# Fundamental diffusion length and decay time of a finite cylinder

## Problem

A weakly ionised plasma fills a closed cylinder of radius $R$ and length $L$. At time $t=0$ the ionisation is switched off, and the plasma decays by diffusion to the walls, where its density is zero.

(a) Derive the equation that governs the plasma density.

(b) Find the diffusion modes of the cylinder.

(c) Identify the lowest mode, its diffusion length $\Lambda$ and its decay time $\tau$.

(d) Show that this mode governs the late decay, and find its share of the particles for a uniform initial density.

(e) Recover $\tau$ from the particle fluxes to the walls.

(f) Evaluate the results for a model hydrogen plasma with $L=2R$.

## Premises and conventions

The results hold under the following premises.

1. The plasma consists of electrons and one species of singly charged positive ions in a uniform neutral gas at rest. There is no magnetic field, and the electric field $\mathbf E$ is electrostatic.
2. The plasma is quasi-neutral, $n_e=n_i=n$. This condition takes the place of Poisson's equation.
3. Each species $\alpha=e,i$ has a temperature $T_\alpha$ and a momentum-loss frequency $\nu_\alpha$ that are constant in space and time. Its pressure is $nk_BT_\alpha$, and the friction force of the gas on one particle is $-M_\alpha\nu_\alpha\mathbf u_\alpha$, where $M_\alpha$ is the particle mass and $\mathbf u_\alpha$ the mean velocity. Inertia and electron–ion friction are omitted from the momentum balance.
4. No net current flows, so the electron and ion fluxes are equal at each point.
5. For $t>0$ there is no ionisation, recombination or attachment in the volume.
6. The sheaths are given zero thickness, and $n=0$ on the side wall and on both end walls.
7. The initial density is bounded and non-negative, and the initial number of particles is not zero.

We use cylindrical coordinates $(r,\theta,z)$ with the origin at the **centre** of the cylinder, so that the plasma occupies $0\le r\le R$ and $-L/2\le z\le L/2$. Its volume is $V=\pi R^2L$. The elementary charge is $e>0$, and a decay time is the time in which a quantity falls by the factor $\exp(-1)$. For real functions on the cylinder we write

$$\langle f,g\rangle=\int fg\,dV,\qquad \|f\|^2=\langle f,f\rangle,\qquad dV=r\,dr\,d\theta\,dz .$$

$J_m$ is the Bessel function of the first kind of order $m$, and $\chi_{ms}$ is its $s$-th positive zero. We use $J_0(0)=1$ and the standard relations

$$\frac{d}{dx}\left[x^{m+1}J_{m+1}(x)\right]=x^{m+1}J_m(x),\qquad J_0'(x)=-J_1(x). \tag{1}$$

## Solution

### (a) The ambipolar diffusion equation

**Step 1. Fluxes of the two species.** By premises 1 to 3, the electric force, the pressure gradient and the friction balance for each species:

$$0=en\mathbf E-k_BT_i\nabla n-M_i\nu_i\,n\mathbf u_i ,$$

$$0=-en\mathbf E-k_BT_e\nabla n-M_e\nu_e\,n\mathbf u_e .$$

Solving for the fluxes $\boldsymbol\Gamma_\alpha=n\mathbf u_\alpha$ gives

$$\boldsymbol\Gamma_i=\mu_i n\mathbf E-D_i\nabla n,\qquad \boldsymbol\Gamma_e=-\mu_e n\mathbf E-D_e\nabla n, \tag{2}$$

with the mobilities and diffusion coefficients

$$\mu_\alpha=\frac{e}{M_\alpha\nu_\alpha},\qquad D_\alpha=\frac{k_BT_\alpha}{M_\alpha\nu_\alpha}. \tag{3}$$

Both mobilities are positive in this convention; the sign of the charge is written out in (2).

**Step 2. Elimination of the field.** Premise 4 requires $\boldsymbol\Gamma_i=\boldsymbol\Gamma_e=\boldsymbol\Gamma$. Equating the two expressions in (2) gives

$$n\mathbf E=\frac{D_i-D_e}{\mu_i+\mu_e}\,\nabla n .$$

Where $n>0$, this field is a constant times $\nabla\ln n$. It is therefore a gradient, as premise 1 demands. Inserting it into the ion flux yields

$$\boldsymbol\Gamma=\left[\frac{\mu_i(D_i-D_e)}{\mu_i+\mu_e}-D_i\right]\nabla n=-D_a\nabla n, \tag{4}$$

where the ambipolar diffusion coefficient is

$$D_a=\frac{\mu_iD_e+\mu_eD_i}{\mu_i+\mu_e}=\frac{k_B(T_e+T_i)}{M_i\nu_i+M_e\nu_e}. \tag{5}$$

The second form follows on inserting (3) and multiplying numerator and denominator by $M_i\nu_iM_e\nu_e/e$. By premise 3, $D_a$ is a positive constant.

**Step 3. Particle conservation.** Without volume sources or losses (premise 5), the continuity equation is $\partial n/\partial t+\nabla\cdot\boldsymbol\Gamma=0$. With (4) and constant $D_a$ it becomes

$$\frac{\partial n}{\partial t}=D_a\nabla^2n, \tag{6}$$

and premise 6 supplies the boundary conditions

$$n=0\quad\text{at } r=R \text{ and at } z=\pm L/2 . \tag{7}$$

The density must also be bounded on the axis and periodic in $\theta$ with period $2\pi$.

### (b) The diffusion modes

**Step 4. Separation of the time.** A mode is a solution that keeps its shape, $n=a(t)\,\psi(r,\theta,z)$. Substituting into (6) and dividing by $D_a\,a\psi$ gives

$$\frac{1}{D_a\,a}\frac{da}{dt}=\frac{\nabla^2\psi}{\psi}.$$

The left side does not depend on position and the right side does not depend on time, so both equal a constant, which we call $-\lambda$. Hence

$$a(t)=a(0)\exp(-D_a\lambda t),\qquad \nabla^2\psi=-\lambda\psi . \tag{8}$$

The eigenvalue $\lambda$ has the dimension of an inverse length squared. The diffusion length of the mode is defined as $\lambda^{-1/2}$, and its decay time is $1/(D_a\lambda)$.

**Step 5. Separation of the coordinates.** Put $\psi=P(r)\,\Theta(\theta)\,Z(z)$. With the Laplacian in cylindrical coordinates, the eigenvalue equation divided by $\psi$ reads

$$\frac{1}{rP}\frac{d}{dr}\left(r\frac{dP}{dr}\right)+\frac{1}{r^2}\frac{\Theta''}{\Theta}+\frac{Z''}{Z}=-\lambda . \tag{9}$$

The term $Z''/Z$ is a function of $z$, and no other term contains $z$, so it is a constant, $-\kappa^2$. After multiplication by $r^2$, the same argument shows that $\Theta''/\Theta$ is a constant.

**Step 6. The axial factor.** We need $Z''=-\kappa^2Z$ with $Z(\pm L/2)=0$. For $\kappa^2\le0$, the solution that vanishes at $z=-L/2$ is proportional to $z+L/2$ or to $\sinh[|\kappa|(z+L/2)]$. Neither has a second zero, so $\kappa^2>0$. The solution that vanishes at $z=-L/2$ is then $\sin[\kappa(z+L/2)]$, and the condition at $z=L/2$ requires $\kappa L=p\pi$. Thus

$$Z_p(z)=\sin\left[p\pi\left(\frac zL+\frac12\right)\right],\qquad \kappa=\frac{p\pi}{L},\qquad p=1,2,3,\dots \tag{10}$$

In particular $Z_1=\sin(\pi z/L+\pi/2)=\cos(\pi z/L)$. The cosine form is a consequence of placing the origin in the midplane.

**Step 7. The azimuthal factor.** Periodicity requires $\Theta''/\Theta=-m^2$ with $m=0,1,2,\dots$ For $m=0$ the periodic solution is a constant. For each $m\ge1$ there are two, $\cos m\theta$ and $\sin m\theta$.

**Step 8. The radial factor.** With $\beta^2=\lambda-\kappa^2$, equation (9) reduces to Bessel's equation,

$$\frac{d^2P}{dr^2}+\frac1r\frac{dP}{dr}+\left(\beta^2-\frac{m^2}{r^2}\right)P=0 .$$

For $\beta^2<0$ the solution bounded on the axis is the modified Bessel function $I_m(|\beta|r)$, and for $\beta^2=0$ it is $r^m$. Both are positive for $r>0$ and cannot satisfy $P(R)=0$. Therefore $\beta^2>0$, and the general solution is a combination of $J_m(\beta r)$ and the Bessel function of the second kind $Y_m(\beta r)$. The latter is unbounded at $r=0$ and is excluded. The wall condition $J_m(\beta R)=0$ then gives $\beta=\chi_{ms}/R$.

**Step 9. The spectrum.** Collecting the three factors, the modes and their eigenvalues are

$$\psi_{msp}=J_m\!\left(\frac{\chi_{ms}r}{R}\right)\Theta_m(\theta)\,Z_p(z),\qquad \lambda_{msp}=\left(\frac{\chi_{ms}}{R}\right)^2+\left(\frac{p\pi}{L}\right)^2, \tag{11}$$

where $\Theta_0=1$ and, for $m\ge1$, $\Theta_m$ stands for either $\cos m\theta$ or $\sin m\theta$.

By the Fourier theorem, the $Z_p$ and the $\Theta_m$ are complete orthogonal systems for square-integrable functions on their intervals. By the Fourier–Bessel theorem, so are the functions $J_m(\chi_{ms}r/R)$ at fixed $m$, with weight $r$ on $0\le r\le R$. The products (11) are therefore a complete orthogonal system on the cylinder, and the separation has missed no eigenvalue.

### (c) The lowest mode

**Step 10. Ordering of the eigenvalues.** By (11), $\lambda_{msp}$ increases with $p$. It also increases with $s$, because the zeros are numbered in ascending order. It remains to compare the first zeros for different $m$.

The function $x^{m+1}J_{m+1}(x)$ vanishes at $x=0$ and at $x=\chi_{m+1,1}$. By Rolle's theorem its derivative vanishes somewhere strictly between these points. By (1) that derivative is $x^{m+1}J_m(x)$, so $J_m$ has a positive zero below $\chi_{m+1,1}$. Hence

$$\chi_{01}<\chi_{11}<\chi_{21}<\dots$$

The smallest eigenvalue thus belongs to $(m,s,p)=(0,1,1)$. Since $m=0$ has a single azimuthal function, this eigenvalue is not degenerate.

**Step 11. Result.** Write $\chi\equiv\chi_{01}$ for the first zero of $J_0$; its value is $\chi=$ 2.405. The lowest mode, called the fundamental, is

$$\boxed{\;\psi_1=J_0\!\left(\frac{\chi r}{R}\right)\cos\frac{\pi z}{L}\;} \tag{12}$$

Its eigenvalue $\lambda_1\equiv\lambda_{011}=1/\Lambda^2$ and, by (8), its decay time are given by

$$\boxed{\;\frac1{\Lambda^2}=\left(\frac{\chi}{R}\right)^2+\left(\frac{\pi}{L}\right)^2,\qquad \tau=\frac{\Lambda^2}{D_a}\;} \tag{13}$$

The mode equals 1 at the centre. It is positive throughout the interior, because each of its factors has its first zero at a wall.

The length $\Lambda$ is fixed by the geometry, and the properties of the plasma enter $\tau$ through $D_a$. Both terms in $1/\Lambda^2$ are positive, so $\Lambda$ is smaller than each of its two limits: $R/\chi$ for a long cylinder ($L\to\infty$), and $L/\pi$ for a slab ($R\to\infty$).

The plot below shows $\Lambda/R$ from (13) against the aspect ratio $L/R$, together with these two limits. The diffusion length follows $L/\pi$ in a flat cylinder and levels off at $R/\chi=$ 0.416 $R$ in a long one. The limits cross at $L/R=\pi/\chi=$ 1.31, where the two terms of $1/\Lambda^2$ are equal and $\Lambda$ lies below both limits by the factor $\sqrt2$; the shape $L=2R$ of part (f) is marked on the long side of this crossing.

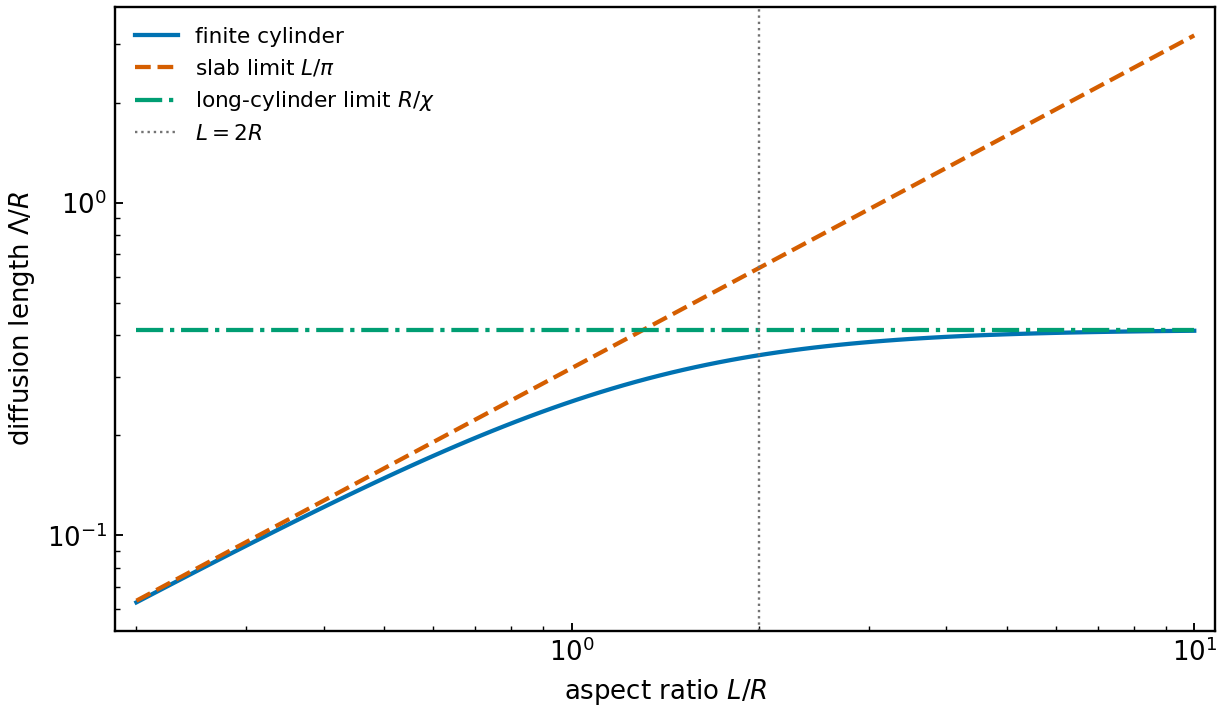

### (d) The late decay

**Step 12. Expansion of an arbitrary solution.** Let the single index $k$ run over all the modes (11), with $k=1$ for the fundamental. By completeness, a solution of (6) and (7) can be expanded in the $\psi_k$ at each time. Its projections obey

$$\frac{d}{dt}\langle n,\psi_k\rangle=D_a\langle\nabla^2n,\psi_k\rangle=D_a\langle n,\nabla^2\psi_k\rangle=-D_a\lambda_k\langle n,\psi_k\rangle .$$

The middle equality is Green's second identity, whose surface terms vanish because $n$ and $\psi_k$ are both zero on the walls. Each projection therefore decays exponentially, and

$$n=\sum_k c_k\,\psi_k\exp(-D_a\lambda_kt),\qquad c_k=\frac{\langle n_{\rm in},\psi_k\rangle}{\|\psi_k\|^2}, \tag{14}$$

where $n_{\rm in}$ is the initial density and the series converges in the mean square. Since $\psi_1>0$ in the interior, premise 7 gives $c_1>0$. The fundamental is thus present in every admissible initial state.

**Step 13. Bound on the higher modes.** Every other mode has $m\ge1$, $s\ge2$ or $p\ge2$. By Step 10 the second-lowest eigenvalue is therefore

$$\lambda_2=\min(\lambda_{111},\lambda_{021},\lambda_{012})>\lambda_1 . \tag{15}$$

Parseval's theorem, applied to (14) with its first term removed, gives

$$\left\|n-c_1\psi_1\exp(-t/\tau)\right\|^2=\sum_{k\ne1}c_k^2\|\psi_k\|^2\exp(-2D_a\lambda_kt)\le\|n_{\rm in}\|^2\exp(-2D_a\lambda_2t).$$

Taking the square root and dividing by the norm of the fundamental term, we find

$$\frac{\left\|n-c_1\psi_1\exp(-t/\tau)\right\|}{\left\|c_1\psi_1\exp(-t/\tau)\right\|}\le\frac{\|n_{\rm in}\|}{c_1\|\psi_1\|}\exp[-D_a(\lambda_2-\lambda_1)t]. \tag{16}$$

The right side tends to zero as $t\to\infty$. In the mean square, the profile therefore approaches the shape (12) and decays with the time constant (13), whatever its initial shape.

**Step 14. Integrals of the axisymmetric modes.** The relations (1) give $(xJ_1)'=xJ_0$, that is $J_1'=J_0-J_1/x$, and with $J_0'=-J_1$ it follows that

$$\frac{d}{dx}\left[\frac{x^2}{2}\left(J_0^2+J_1^2\right)\right]=x\left(J_0^2+J_1^2\right)+x^2\left[-J_0J_1+J_1\left(J_0-\frac{J_1}{x}\right)\right]=xJ_0^2 .$$

We integrate these two derivatives from $0$ to $\chi_{0s}$, substitute $x=\chi_{0s}r/R$ and use $J_0(\chi_{0s})=0$:

$$\int_0^RJ_0\!\left(\frac{\chi_{0s}r}{R}\right)r\,dr=\frac{R^2J_1(\chi_{0s})}{\chi_{0s}},\qquad \int_0^RJ_0^2\!\left(\frac{\chi_{0s}r}{R}\right)r\,dr=\frac{R^2}{2}J_1^2(\chi_{0s}). \tag{17}$$

The axial integrals follow from (10):

$$\int_{-L/2}^{L/2}Z_p\,dz=\frac{L\,[1-(-1)^p]}{p\pi},\qquad \int_{-L/2}^{L/2}Z_p^2\,dz=\frac L2 . \tag{18}$$

Including the factor $2\pi$ from the angle, we obtain for odd $p$

$$\int\psi_{0sp}\,dV=\frac{4R^2L\,J_1(\chi_{0s})}{p\,\chi_{0s}},\qquad \|\psi_{0sp}\|^2=\frac{\pi R^2L}{2}J_1^2(\chi_{0s}). \tag{19}$$

The volume integral of a mode vanishes for even $p$, by (18), and for $m\ge1$, by the integration over $\theta$.

**Step 15. Uniform initial density.** Let $n_{\rm in}=n_0$ throughout the interior. By Step 14, the modes that are excited have $m=0$ and odd $p$. Equations (14) and (19) give their amplitudes,

$$c_{0sp}=\frac{8\,n_0}{\pi\,p\,\chi_{0s}J_1(\chi_{0s})}. \tag{20}$$

Integrating (14) over the volume gives the number of ions $N(t)$, with $N(0)=n_0V$:

$$\frac{N(t)}{N(0)}=\sum_{s\ge1}\;\sum_{p\ \rm odd}w_{sp}\exp(-D_a\lambda_{0sp}t),\qquad w_{sp}=\frac{c_{0sp}}{n_0V}\int\psi_{0sp}\,dV=\frac{32}{\pi^2p^2\chi_{0s}^2}. \tag{21}$$

The weights $w_{sp}$ are positive. They can also be written as $\langle1,\psi_{0sp}\rangle^2/(V\|\psi_{0sp}\|^2)$, so Parseval's theorem for the constant function 1, whose squared norm is $V$, shows that they sum to 1. The share of the fundamental is

$$w\equiv w_{11}=\frac{32}{\pi^2\chi^2}, \tag{22}$$

which does not depend on $R$ or $L$.

**Step 16. Upper bound on the time needed to approach a single exponential.** Among the other excited modes the smallest eigenvalue is $\lambda'=\min(\lambda_{013},\lambda_{021})$, and their weights add up to $1-w$. Their contribution to (21) therefore lies between zero and $(1-w)\exp(-D_a\lambda't)$, so that

$$0\le\frac{N(t)}{N(0)\,w\exp(-t/\tau)}-1\le\frac{1-w}{w}\exp[-D_a(\lambda'-\lambda_1)t].$$

Setting the right side equal to a chosen tolerance $\varepsilon$ shows that $N(t)$ exceeds its fundamental term by at most the fraction $\varepsilon$ for all $t\ge t_\varepsilon$, where

$$t_\varepsilon=\frac{1}{D_a(\lambda'-\lambda_1)}\ln\frac{1-w}{w\,\varepsilon}. \tag{23}$$

### (e) Particle balance at the walls

**Step 17. Content and wall losses of the fundamental.** Let $n=a(t)\psi_1$, so that $a$ is the central density. By (19) the number of ions is

$$N=\frac{4R^2L\,J_1(\chi)}{\chi}\,a .$$

By (4) and (1), the outward flux at the side wall is

$$-D_a\frac{\partial n}{\partial r}\bigg|_{r=R}=D_a\,a\,\frac{\chi}{R}J_1(\chi)\cos\frac{\pi z}{L}.$$

We integrate it over the area elements $2\pi R\,dz$. The cosine contributes $2L/\pi$ by (18), so the number of ions lost to the side wall per unit time is

$$Q_{\rm side}=4D_a\,a\,L\,\chi J_1(\chi)=D_a\left(\frac{\chi}{R}\right)^2N .$$

At the end wall $z=L/2$ the outward flux is

$$-D_a\frac{\partial n}{\partial z}\bigg|_{z=L/2}=D_a\,a\,\frac{\pi}{L}J_0\!\left(\frac{\chi r}{R}\right),$$

and by symmetry it is the same at $z=-L/2$. Integrating over the area elements $2\pi r\,dr$ with (17), and counting both ends, gives

$$Q_{\rm ends}=\frac{4\pi^2D_a\,a\,R^2J_1(\chi)}{\chi L}=D_a\left(\frac{\pi}{L}\right)^2N .$$

**Step 18. The balance.** Conservation of ions requires

$$\frac{dN}{dt}=-(Q_{\rm side}+Q_{\rm ends})=-D_a\left[\left(\frac{\chi}{R}\right)^2+\left(\frac{\pi}{L}\right)^2\right]N=-\frac{N}{\tau},$$

in agreement with (13). The two terms of $1/\Lambda^2$, multiplied by $D_a$, are thus the loss frequencies to the side wall and to the pair of end walls. The fractions of the loss that they receive are

$$f_{\rm side}=\left(\frac{\chi\Lambda}{R}\right)^2,\qquad f_{\rm ends}=\left(\frac{\pi\Lambda}{L}\right)^2,\qquad f_{\rm side}+f_{\rm ends}=1 . \tag{24}$$

### (f) Numerical illustration: hydrogen plasma with $L=2R$

**Model.** The cylinder has $R=$ 10 cm and $L=2R=$ 20 cm. It contains a model hydrogen plasma that obeys premises 1 to 7, with $\mathrm{H_3^+}$ of mass $M_i=$ 3 amu taken as the single ion species. We assume the temperatures $T_e=$ 300 K and $T_i=$ 300 K, and we assume the momentum-loss frequencies $\nu_i=$ 5.0 × 10⁶ s⁻¹ and $\nu_e=$ 1.0 × 10⁸ s⁻¹. The transport coefficients and times below rest on these assumed values and are those of the model.

**Diffusion length.** For $L=2R$, equation (13) becomes

$$\frac{R^2}{\Lambda^2}=\chi^2+\frac{\pi^2}{4}.$$

The radial term is 5.783 and the axial term is 2.467, with the sum 8.251. Hence $\Lambda/R=$ 0.348, and $\Lambda=$ 3.48 cm. By (24), the side wall receives 70.1 % of the loss from the fundamental, and the two end walls together receive 29.9 %.

**Transport coefficients.** Equation (3) gives:

| Species | $\mu_\alpha$ in m²/(V s) | $D_\alpha$ in m²/s |
|---|---|---|
| ions | 6.43 | 0.166 |
| electrons | 1760 | 45.5 |

From (5), $D_a=$ 0.331 m²/s. With $\Lambda^2=$ 12.1 cm², the decay time is $\tau=\Lambda^2/D_a=$ 3.66 ms.

**Higher modes.** The table lists the fundamental and the modes that compete for $\lambda_2$ and $\lambda'$. The eigenvalues follow from (11), and the weights for a uniform initial density from (21).

| $(m,s,p)$ | $R^2\lambda_{msp}$ | Decay time in ms | Weight |
|---|---|---|---|
| (0, 1, 1) | 8.251 | 3.66 | 0.561 |
| (0, 1, 2) | 15.65 | 1.93 | 0 |
| (1, 1, 1) | 17.15 | 1.76 | 0 |
| (0, 1, 3) | 27.99 | 1.08 | 0.0623 |
| (0, 2, 1) | 32.94 | 0.916 | 0.106 |

For this shape $\lambda_2=\lambda_{012}$, so the bound (16) on the relative size of the higher modes falls with a time constant of 4.08 ms.

For a uniform initial density, $\lambda'=\lambda_{013}$. The fundamental then starts with the central amplitude $c_1/n_0=$ 2.04 by (20), and it carries 56.1 % of the ions by (22). With the tolerance $\varepsilon=$ 0.01, equation (23) gives $t_\varepsilon=$ 6.67 ms, or $t_\varepsilon/\tau=$ 1.82. From that time on, the number of ions follows $N(0)\,w\exp(-t/\tau)$ to within this tolerance.

**Answer.** The cylinder has the fundamental diffusion length $\Lambda=$ **3.48 cm**, and the model hydrogen plasma in it has the decay time $\tau=$ **3.66 ms**.